ORTHO-HYDROGEN IN A DILUTE BUFFER GAS: LIMITS AND SCALING OF T₁

1. Model and conventions

An ortho-H₂ molecule has total nuclear spin I = 1 and an odd rotational quantum number J. We write X = J(J+1), so that (2J−1)(2J+3) = 4X − 3. The rigid-rotor energies are kθX, with k Boltzmann's constant and θ the rotational temperature. Angular momenta are in units of ħ, and frequencies are angular.

In a field B₀ along z, the spin Hamiltonian within one J level is H₀ + V:

H₀/ħ = −ω_I I_z − ω_J J_z

V/ħ = −ω_s K + [6ω_d/(4X−3)] (K² + K/2 − 2X/3), with K = I·J.

Here ω_I = γB₀, γ = g_I μ_N/ħ and ω_J = g_J μ_N B₀/ħ, with μ_N the nuclear magneton. The first term of V is the spin-rotation coupling and the second is the proton-proton dipolar coupling. Their strengths define two internal fields through ω_s = γB_s and ω_d = γB_d.

The premises are:

(a) H₂ is a trace component in an ideal buffer gas of number density n, temperature T and pressure p = nkT.

(b) Collisions are instantaneous and occur at random at the rate 1/τ = nσv̄. Here σ is the reorientation cross-section, v̄ = √(8kT/πμ), and μ is the reduced mass of the colliding pair.

(c) Each collision randomises the orientation of J and leaves the nuclear spins untouched.

(d) V acts weakly during one free flight and is treated to second order.

(e) Zeeman energies are much smaller than kT. They and ħ/τ are also much smaller than the rotational splittings, and matrix elements of V between different J are dropped.

2. Dimensional analysis

V commutes with I_z + J_z. In a frame rotating at ω_J it is therefore unchanged, while H₀ becomes −ħΔI_z with Δ = ω_I − ω_J, taken positive. Four frequencies remain: ω_s, ω_d, Δ and 1/τ. By (d) the longitudinal relaxation rate 1/T₁ is quadratic in the couplings, so

1/T₁ = (M/Δ) F(x, β), with x = Δτ = n*/n and n* = Δ/(σv̄). (1)

M is a squared coupling frequency, β is its dipolar fraction, and F is dimensionless. Since Δ ∝ B₀, multiplying both n and B₀ by one factor leaves x unchanged and multiplies T₁ by that factor. The buffer gas enters through n* alone.

3. The rate

K has eigenvalues J, −1 and −(J+1), with multiplicities 2J+3, 2J+1 and 2J−1. Averaging over these states, the two terms of V/ħ have mean squares a and b/3, where

a = (2/3)ω_s²X, b = 6ω_d²Y, Y = X/(4X−3).

Split V into parts V_q that change the nuclear projection by q and the rotational projection by −q. Each oscillates at qΔ. By isotropy, the spin-rotation term (rank 1) shares its mean square equally among three values of q, and the dipolar term (rank 2) among five. Tensors of different rank are orthogonal under the trace, so there is no cross term.

With ⟨I_z²⟩ = 2/3, the weights w_q = ⟨V_q†V_q⟩/(ħ²⟨I_z²⟩) are a/2 + b/10 for q = ±1 and b/10 for q = ±2. Second-order perturbation theory gives the fraction of the excess ⟨I_z⟩ lost in a flight of duration t:

L(t) = Σ_q w_q (1 − cos qΔt)/Δ².

Flight times have the distribution exp(−t/τ)/τ, over which 1 − cos qΔt averages to q²x²/(1 + q²x²). Dividing the mean loss by τ gives (1) with M = a + b, β = b/M and

F = (1 − 4β/5) x/(1 + x²) + (4β/5) x/(1 + 4x²). (2)

Because L ≤ Mt²/2, the mean loss per flight is at most Mτ². We therefore impose (d) as Mτ² ≪ 1.

4. Density and field

High density or low field, x ≪ 1. Expanding (2) gives F = x − (1 + 12β/5)x³ + …, so

T₁ = (nσv̄/M) [1 + (1 + 12β/5)x² + O(x⁴)]. (3)

The leading term is linear in density and independent of field. Written out for fixed J, it is

1/T₁ = 2γ²τ [B_s² J(J+1)/3 + 3B_d² J(J+1)/((2J−1)(2J+3))].

Low density or high field, x ≫ 1. Now F = (1 − 3β/5)/x − (1 − 3β/4)/x³ + …, so

T₁ = Δ²/[(1 − 3β/5)Mnσv̄] × [1 + (1 − 3β/4)/((1 − 3β/5)x²) + O(x⁻⁴)]. (4)

The leading term varies as B₀²/n. Premise (d) confines this regime to 1 ≪ x ≪ Δ/√M.

Crossover. The leading terms of (3) and (4) meet at x = √(1 − 3β/5). The two terms of (2) peak at x = 1 and x = 1/2, so F has its maximum F_m at a point x_m between these values. As a function of density, T₁ therefore has a minimum:

T₁,min = Δ/(M F_m) at n = n*/x_m.

Both the minimum time and its density are proportional to B₀. The minimum time is independent of the buffer gas.

5. Ratio of the couplings

For fixed J, b/a = 9(B_d/B_s)²/(4X−3). The mechanisms contribute equally to M when 4X − 3 = 9(B_d/B_s)², and spin rotation dominates at larger J.

For β = 0 the minimum lies at (ω_I − ω_J)τ = 1. At that point ∂²F/∂x² = −1/2 and ∂²F/∂x∂β = −12/125. Keeping ∂F/∂x = 0 as β grows gives

x_m = 1 − 24β/125 + O(β²), F_m = 1/2 − 6β/25 + O(β²).

At the dipolar end, solving ∂F/∂x = 0 numerically at β = 1 and linearising in the same way gives x_m ≈ 0.616 + 0.533(1 − β).

6. Temperature

Let each collision also redraw J from the Boltzmann distribution over odd J, with weights (2J+1)exp(−Xθ/T) and partition sum Z. Averaging L over flights replaces X and Y in a and b by their thermal means X̄ and Ȳ, and (1) to (4) keep their form. For x ≪ 1 and a temperature-independent (hard-sphere) σ,

T₁/n = σv̄/M, ν ≡ d ln(T₁/n)/d ln T = 1/2 − d ln M/d ln T.

Cold limit, T ≪ 10θ. The population of J = 3 relative to J = 1 is (7/3)exp(−10θ/T). Between these levels X rises by 10 and Y falls by 2/15, so

M = M₁ + (140ω_s²/9 − 28ω_d²/15) exp(−10θ/T) + …,

where M₁ = 4ω_s²/3 + 12ω_d²/5. Hence T₁/n ∝ T^(1/2), with an exponentially small correction.

Hot limit, T ≫ θ. The Euler–Maclaurin formula gives Z = T/(2θ) + 1/6 + …, so X̄ = (T²/θ) d ln Z/dT = T/θ − 1/3 + ….

For the dipolar part, Y = 1/4 + (3/4)/(4X−3). The second term produces a sum whose terms fall as 1/J up to J ≈ √(T/θ). After division by Z, Ȳ − 1/4 is of order (θ/T)ln(T/θ). Thus

M ≈ (2/3)ω_s² (T + T_c)/θ, with T_c = θ[(9/4)(B_d/B_s)² − 1/3],

and for T ≫ |T_c| as well,

T₁/n ∝ T^(−1/2) (1 − T_c/T + …).

Spin rotation dominates here, and ν tends to −1/2. Since n = p/kT, the hard-sphere law at fixed pressure is T₁/p ∝ T^(−3/2). A cross-section σ ∝ T^(−κ) lowers each exponent by κ, so T₁/n ∝ T^(−3/2) in this limit requires σ ∝ 1/T.

7. Numbers for a model of H₂ in N₂ or CO₂

We assume B_s = 2.7 mT, B_d = 3.4 mT, g_I = 5.6, g_J = 0.9 and θ = 85 K. We also assume constant cross-sections of 0.03 nm² for N₂ and 0.06 nm² for CO₂. All results below belong to this model. The masses are 2 amu for H₂, 28 amu for N₂ and 44 amu for CO₂. The conditions are T = 300 K and B₀ = 1 T, so Δ = 2.25 × 10⁸ s⁻¹.

The ratio b/a is 2.85 for J = 1 and 0.317 for J = 3, so the dominant mechanism changes between these levels. The J = 1 level holds 87.8% of the molecules. Thermal averaging gives M = 3.05 × 10¹² s⁻² and β = 0.628.

The minimum lies at x_m = 0.810, with T₁,min = 0.208 ms in both gases. It occurs at 20.8 kPa in N₂ and at 10.5 kPa in CO₂. The high-density slopes T₁/p are 4.39 ms/MPa and 8.66 ms/MPa respectively. Equations (1) and (2) give:

p (kPa) | x in N₂ | T₁ in N₂ (ms) | x in CO₂ | T₁ in CO₂ (ms)
2 | 8.42 | 1.01 | 4.26 | 0.529
20 | 0.842 | 0.208 | 0.426 | 0.243
200 | 0.0842 | 0.893 | 0.0426 | 1.74

In N₂ the correction term of (4) is 1.2% in the first row, and that of (3) is 1.8% in the last.

How does T₁ pass from one limit to the other as the pressure rises? The plot shows T₁ from (1) and (2) against p for both gases at T = 300 K and B₀ = 1 T, together with the leading terms for N₂, which vary as 1/p in (4) and as p in (3). Both curves pass through the same minimum of 0.208 ms, and replacing N₂ by CO₂ only shifts the curve to pressures lower by a factor of 1.98.

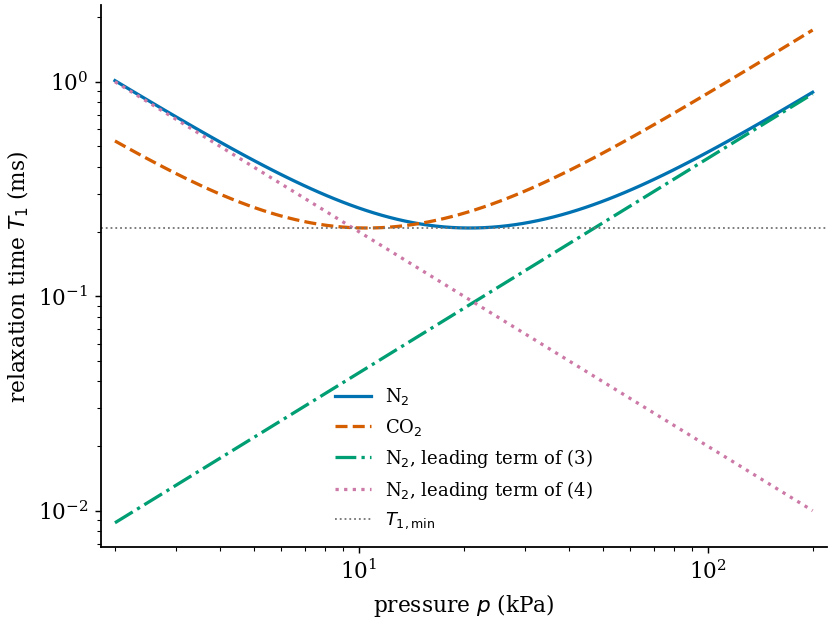

Across the table Mτ² is at most 0.0043, and the smallest rotational splitting, 10kθ, is at least 2.1 × 10⁴ times ħ/τ. With ħω_I/kT = 6.8 × 10⁻⁶, premises (d) and (e) are met.

The scale of the hot-limit correction is T_c = 275 K. The full thermal sums give ν = 0.20 at 300 K, between the two limiting exponents. The exponent passes through zero at 537 K, where the high-density ratio T₁/n has a maximum in both gases.